# Appendix: The exchange-only derivative discontinuity

## A.1 Premises and conventions

Hartree atomic units are used. The electrons are nonrelativistic, move in a fixed spin-independent potential $v(\mathbf r)$, and repel each other through the Coulomb interaction $\hat W$. The one-electron Hamiltonian is $\hat h=-\tfrac12\nabla^2+v$. The Kohn–Sham (KS) orbitals obey

$$
\left(-\tfrac12\nabla^2+v_s\right)\varphi_i=\varepsilon_i\varphi_i \tag{A1}
$$

with a local, spin-independent potential $v_s$. An index $i$ labels a normalized spin orbital with real spatial part $\varphi_i$, spin $\sigma_i$ and occupation $f_i$. Sums over unoccupied orbitals include the continuum. The Coulomb and exchange integrals are

$$
J_{ij}=\iint\frac{\varphi_i^2(\mathbf r)\,\varphi_j^2(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d\mathbf r\,d\mathbf r',\qquad
K_{ij}=\iint\frac{\varphi_i(\mathbf r)\varphi_j(\mathbf r)\,\varphi_i(\mathbf r')\varphi_j(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d\mathbf r\,d\mathbf r', \tag{A2}
$$

so that $J_{ii}=K_{ii}$. The density is $n=\sum_i f_i\varphi_i^2$. An upright subscript H marks the Hartree potential $v_{\mathrm H}(\mathbf r)=\int n(\mathbf r')\,|\mathbf r-\mathbf r'|^{-1}d\mathbf r'$ and the Hartree energy $E_{\mathrm H}=\tfrac12\int n\,v_{\mathrm H}\,d\mathbf r$.

The derivation rests on five premises.

1. At the integer electron number $N_0$ the KS ground state is a closed-shell determinant. Its highest occupied orbital $H$ and lowest unoccupied orbital $L$ are bound and nondegenerate apart from spin, with $\varepsilon_L>\varepsilon_H$.
2. At a noninteger electron number $N$ the KS state is a mixture $\hat\Gamma$ of the two determinants with the neighbouring integer numbers, both built from the lowest orbitals of one potential $v_s$. The determinant with more electrons has weight $f$ and contains one additional spin orbital $F$. Just below $N_0$, $F=H$ and $f=N-N_0+1$. Just above $N_0$, $F=L$ and $f=N-N_0$.
3. Correlation is omitted, and the exchange energy is defined as $E_x=\operatorname{Tr}(\hat\Gamma\hat W)-E_{\mathrm H}$.
4. On each side of $N_0$, $E_x$ is a differentiable functional of the density, with $v_x=\delta E_x/\delta n$ defined for variations that may change $N$. As $N\to N_0^\pm$ along the ground-state densities, the orbitals tend to those of the $N_0$-electron system and $v_x$ tends to $v_x^\pm$. These limits may be taken inside matrix elements and orbital sums.
5. No nonzero linear combination of the occupied orbitals vanishes on a set of positive volume.

The derivative discontinuity is defined as $\Delta_x=v_x^+-v_x^-$. Section A.4 shows that this difference is independent of position.

## A.2 Exchange energy at fractional electron number

By the Slater–Condon rules, each pair of occupied spin orbitals contributes $J_{ij}-\delta_{\sigma_i\sigma_j}K_{ij}$ to the interaction energy of a determinant. In the mixture, a pair that contains $F$ has weight $f$, and every other occupied pair has weight 1. With $f_F=f$, both weights equal $f_if_j$, and therefore

$$
\operatorname{Tr}(\hat\Gamma\hat W)=\tfrac12\sum_{i,j}f_if_j\left(J_{ij}-\delta_{\sigma_i\sigma_j}K_{ij}\right). \tag{A3}
$$

The terms with $i=j$ may be included because they vanish. Subtracting $E_{\mathrm H}=\tfrac12\sum_{i,j}f_if_jJ_{ij}$ gives

$$
E_x=-\tfrac12\sum_{i,j}f_if_j\,\delta_{\sigma_i\sigma_j}K_{ij}. \tag{A4}
$$

Reversing all spins leaves $n$ and $E_x$ unchanged, so either spin may be assigned to $F$.

The Fock operator $\hat\Sigma_x$ of the KS orbitals acts on a function $\psi$ of spin $\sigma$ as

$$
(\hat\Sigma_x\psi)(\mathbf r)=-\sum_j f_j\,\delta_{\sigma\sigma_j}\,\varphi_j(\mathbf r)\int\frac{\varphi_j(\mathbf r')\,\psi(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d\mathbf r'. \tag{A5}
$$

It is real and symmetric, and its diagonal elements are $\langle i|\hat\Sigma_x|i\rangle=-\sum_jf_j\,\delta_{\sigma_i\sigma_j}K_{ij}$.

## A.3 Two conditions on the exchange potential

The mixture is specified by $v_s$, which determines the orbitals, and by $f$. For $0<f<1$ the two can be varied independently. The sum (A4) is symmetric in $i$ and $j$, and each index stands for two orbital factors in $K_{ij}$. Its first variation is thus

$$
\delta E_x=2\sum_if_i\,\langle\delta\varphi_i|\hat\Sigma_x|\varphi_i\rangle+\langle F|\hat\Sigma_x|F\rangle\,\delta f. \tag{A6}
$$

The density changes by $\delta n=2\sum_if_i\,\varphi_i\,\delta\varphi_i+\varphi_F^2\,\delta f$. Premise 4 requires $\delta E_x=\int v_x\,\delta n\,d\mathbf r$. Subtracting this expression from (A6) gives

$$
2\sum_if_i\,\langle\delta\varphi_i|\hat\Sigma_x-v_x|\varphi_i\rangle+\langle F|\hat\Sigma_x-v_x|F\rangle\,\delta f=0. \tag{A7}
$$

**Variation of the occupation.** For $\delta v_s=0$ the orbitals do not change, and (A7) reduces to

$$
\langle F|\hat\Sigma_x-v_x|F\rangle=0. \tag{A8}
$$

**Variation of the potential.** For $\delta f=0$, first-order perturbation theory adds to $\varphi_i$ each orbital $\varphi_k$ of the same spin with the coefficient $\langle k|\delta v_s|i\rangle/(\varepsilon_i-\varepsilon_k)$. This coefficient changes sign when $i$ and $k$ are interchanged, so each pair enters (A7) with the factor $f_i-f_k$. Mixing among equally occupied orbitals, degenerate or not, changes neither $n$ nor $E_x$. Since $\delta v_s(\mathbf r)$ is arbitrary, its coefficient must vanish at every point:

$$
\sum_{\substack{i,k:\ f_i>f_k\\ \sigma_i=\sigma_k}}\frac{f_i-f_k}{\varepsilon_i-\varepsilon_k}\,\varphi_i(\mathbf r)\varphi_k(\mathbf r)\,\langle k|\hat\Sigma_x-v_x|i\rangle=0. \tag{A9}
$$

This is the optimized effective potential equation. A constant added to $v_x$ drops out of it, because $\langle k|i\rangle=0$. That constant is fixed by (A8).

## A.4 The jump at the integer

As $N\to N_0^-$ the occupation of $H$ tends to 1, and as $N\to N_0^+$ the occupation of $L$ tends to 0. Both limits give the same orbitals and occupations, and hence the same Fock operator. From here on $\hat\Sigma_x$ denotes this closed-shell operator. By (A9), both $v_x^+$ and $v_x^-$ solve

$$
\sum_{i,a}\frac{\varphi_i(\mathbf r)\varphi_a(\mathbf r)}{\varepsilon_i-\varepsilon_a}\,\langle a|\hat\Sigma_x-v_x|i\rangle=0, \tag{A10}
$$

where $i$ runs over occupied orbitals and $a$ over unoccupied orbitals of the same spin.

Let $u(\mathbf r)$ be the difference of any two solutions of (A10). Subtracting their equations removes $\hat\Sigma_x$. Multiplying the remainder by $u$ and integrating gives

$$
\sum_{i,a}\frac{\langle a|u|i\rangle^2}{\varepsilon_i-\varepsilon_a}=0. \tag{A11}
$$

Every denominator is negative by premise 1, so every element $\langle a|u|i\rangle$ vanishes. Multiplication by $u$ therefore maps the finite-dimensional occupied space into itself. Being symmetric, this map has an eigenvector $\psi$ in that space, with $[u(\mathbf r)-u_0]\,\psi=0$ for some number $u_0$. By premise 5, $u=u_0$ almost everywhere. Any two solutions of (A10) thus differ by a constant, and in particular $\Delta_x$ is a constant.

The two limits of (A8) involve different orbitals:

$$
\langle H|\hat\Sigma_x-v_x^-|H\rangle=0,\qquad \langle L|\hat\Sigma_x-v_x^+|L\rangle=0. \tag{A12}
$$

Inserting $v_x^+=v_x^-+\Delta_x$ in the second relation gives $\Delta_x=\langle L|\hat\Sigma_x-v_x^-|L\rangle$. For a general solution $v_x=v_x^-+C$ of (A10), the expectation value of $\hat\Sigma_x-v_x$ is then $\Delta_x-C$ in $L$ and $-C$ in $H$. Their difference is independent of $C$:

$$
\boxed{\;\Delta_x=\langle L|\hat\Sigma_x-v_x|L\rangle-\langle H|\hat\Sigma_x-v_x|H\rangle\;} \tag{A13}
$$

Under premises 1–5, this expresses the discontinuity through quantities of the $N_0$-electron system.

## A.5 Relation to the gap

The exchange-only total energy is

$$
E=\sum_if_i\,h_{ii}+\tfrac12\sum_{i,j}f_if_j\left(J_{ij}-\delta_{\sigma_i\sigma_j}K_{ij}\right),\qquad h_{ii}=\langle i|\hat h|i\rangle. \tag{A14}
$$

In the ground state at given $N$, $E$ is stationary with respect to $v_s$, and the KS potential is $v_s=v+v_{\mathrm H}+v_x$. Because of this stationarity the change of the orbitals does not contribute to $dE/dN$, which equals $\partial E/\partial f$ at fixed orbitals. The one-sided slopes at $N_0$ are therefore

$$
\mu^\pm=\langle F|\hat h+v_{\mathrm H}+\hat\Sigma_x|F\rangle=\varepsilon_F+\langle F|\hat\Sigma_x-v_x|F\rangle, \tag{A15}
$$

with $F=L$ for $\mu^+$ and $F=H$ for $\mu^-$. The second equality follows from (A1), with one and the same solution $v_x$ of (A10) used for both eigenvalues. The gap, defined as the jump of the slope, is

$$
E_g=\mu^+-\mu^-=\varepsilon_L-\varepsilon_H+\Delta_x. \tag{A16}
$$

At fixed orbitals (A14) is linear in $f$, since the coefficient of $f^2$ is $\tfrac12(J_{FF}-K_{FF})=0$. Each slope then equals a difference of determinant energies. If $E_M$ is the energy of the $M$-electron determinant built from the unrelaxed orbitals of the $N_0$-electron system,

$$
E_g=E_{N_0+1}-2E_{N_0}+E_{N_0-1}. \tag{A17}
$$

## A.6 The two-electron singlet

For $N_0=2$ the orbital $\varphi_H$ is occupied once with each spin, and $n=2\varphi_H^2$. For either spin the sum in (A5) has a single term, so that

$$
(\hat\Sigma_x\varphi_H)(\mathbf r)=-\varphi_H(\mathbf r)\int\frac{\varphi_H^2(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d\mathbf r'=-\tfrac12v_{\mathrm H}(\mathbf r)\,\varphi_H(\mathbf r). \tag{A18}
$$

The choice $v_x=-\tfrac12v_{\mathrm H}$ makes $(\hat\Sigma_x-v_x)\varphi_H$ vanish identically. It satisfies both (A10) and the first relation in (A12), and hence

$$
v_x^-=-\tfrac12v_{\mathrm H}. \tag{A19}
$$

With this potential the $H$ term of (A13) is zero. The $L$ term consists of $\langle L|\hat\Sigma_x|L\rangle=-K_{HL}$ and $\langle L|v_x^-|L\rangle=-J_{HL}$, which gives

$$
\boxed{\;\Delta_x=J_{HL}-K_{HL}\;} \tag{A20}
$$

By (A2), this difference can be written as

$$
\Delta_x=\tfrac12\iint\frac{\left[\varphi_H(\mathbf r)\varphi_L(\mathbf r')-\varphi_L(\mathbf r)\varphi_H(\mathbf r')\right]^2}{|\mathbf r-\mathbf r'|}\,d\mathbf r\,d\mathbf r'. \tag{A21}
$$

The two orbitals are linearly independent, so $\Delta_x>0$ and the gap of the singlet exceeds its KS eigenvalue difference.

## A.7 Numerical illustration: Li⁺

For Li⁺, with a fixed point nucleus of charge $Z$ = 3, (A19) gives $v_s=-Z/r+\tfrac12v_{\mathrm H}$. The s orbitals are expanded in six exponentials,

$$
\varphi(\mathbf r)=\frac1{\sqrt{4\pi}}\sum_{\alpha=0}^{5}c_\alpha\,e^{-a_\alpha r},\qquad a_\alpha=a_{\min}\,b^{\alpha}, \tag{A22}
$$

with the assumed parameters $a_{\min}$ = 0.8 bohr⁻¹ and $b$ = 1.5. All values below belong to this finite-basis model.

Set $A=a_\alpha+a_\beta$ and $B=a_\kappa+a_\lambda$. For spherical charge distributions, $|\mathbf r-\mathbf r'|^{-1}$ may be replaced by its angular average $1/\max(r,r')$. Radial integration gives the overlap, one-electron and two-electron integrals

$$
S_{\alpha\beta}=\frac2{A^3},\qquad h_{\alpha\beta}=\frac{a_\alpha a_\beta}{A^3}-\frac Z{A^2},\qquad
(\alpha\beta|\kappa\lambda)=\frac{2\,(A^2+3AB+B^2)}{A^2B^2(A+B)^3}. \tag{A23}
$$

Equation (A1) becomes

$$
\sum_\beta\Big[h_{\alpha\beta}+\sum_{\kappa,\lambda}(\alpha\beta|\kappa\lambda)\,c^H_\kappa c^H_\lambda\Big]c_\beta=\varepsilon\sum_\beta S_{\alpha\beta}\,c_\beta, \tag{A24}
$$

which is iterated until its lowest normalized solution reproduces $c^H$. This solution is the 1s orbital $H$. The second solution is the 2s orbital, at -0.5723 hartree.

To identify $L$, the p levels of the same potential are computed with the radial functions $r\,e^{-a_\alpha r}$. The three integrals in (A23) are then replaced by $24/A^5$, $12a_\alpha a_\beta/A^5-6Z/A^4$ and $\partial^2(\alpha\beta|\kappa\lambda)/\partial A^2$. The lowest p level lies at -0.5081 hartree, above the 2s level, and the centrifugal term raises the lowest level further for each higher angular momentum. Hence $L$ is the 2s orbital, which is nondegenerate as premise 1 requires. Its integrals with $H$ are

$$
J_{HL}=\sum_{\alpha,\beta,\kappa,\lambda}c^H_\alpha c^H_\beta\,(\alpha\beta|\kappa\lambda)\,c^L_\kappa c^L_\lambda,\qquad
K_{HL}=\sum_{\alpha,\beta,\kappa,\lambda}c^H_\alpha c^L_\beta\,(\alpha\beta|\kappa\lambda)\,c^H_\kappa c^L_\lambda. \tag{A25}
$$

Equations (A16), (A20), (A24) and (A25) give the following values.

| Quantity | hartree | eV |
|---|---|---|
| $\varepsilon_H$ | -2.7923 | -75.98 |
| $\varepsilon_L$ | -0.5723 | -15.57 |
| $\varepsilon_L-\varepsilon_H$ | 2.2200 | 60.41 |
| $J_{HL}$ | 0.4808 | 13.08 |
| $K_{HL}$ | 0.0453 | 1.23 |
| $\Delta_x$ | 0.4355 | 11.85 |
| $E_g$ | 2.6555 | 72.26 |

The determinants built from these orbitals have the energies

- $E_1=h_{HH}$ = -4.4441 hartree,
- $E_2=2h_{HH}+J_{HH}$ = -7.2364 hartree,
- $E_3=E_2+h_{LL}+2J_{HL}-K_{HL}$ = -7.3732 hartree.

Their second difference, 2.6555 hartree, equals $E_g$, as (A17) requires. When the electron number of the model ion passes through 2, the exchange potential rises by the constant $\Delta_x$ = 11.85 eV, which makes up 16.4 % of the gap.

As the electron number $N$ runs from 1 to 3, with $Z$ = 3 and the orbitals held at those of Li⁺, the plotted energy (A14) follows two straight segments whose slope jumps at $N=2$ from $\varepsilon_H$ = -2.7923 hartree to $\varepsilon_L+\Delta_x$ = -0.1368 hartree. The second curve omits the discontinuity and continues with the slope $\varepsilon_L$ = -0.5723 hartree. Its kink is only the KS eigenvalue difference, and at $N=3$ it lies below $E_3$ by $\Delta_x$ = 0.4355 hartree.

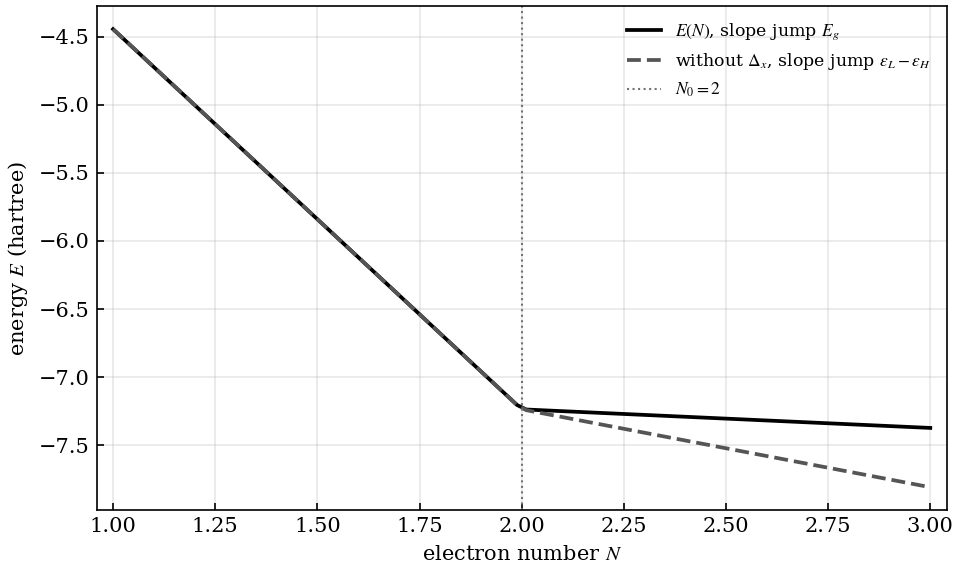

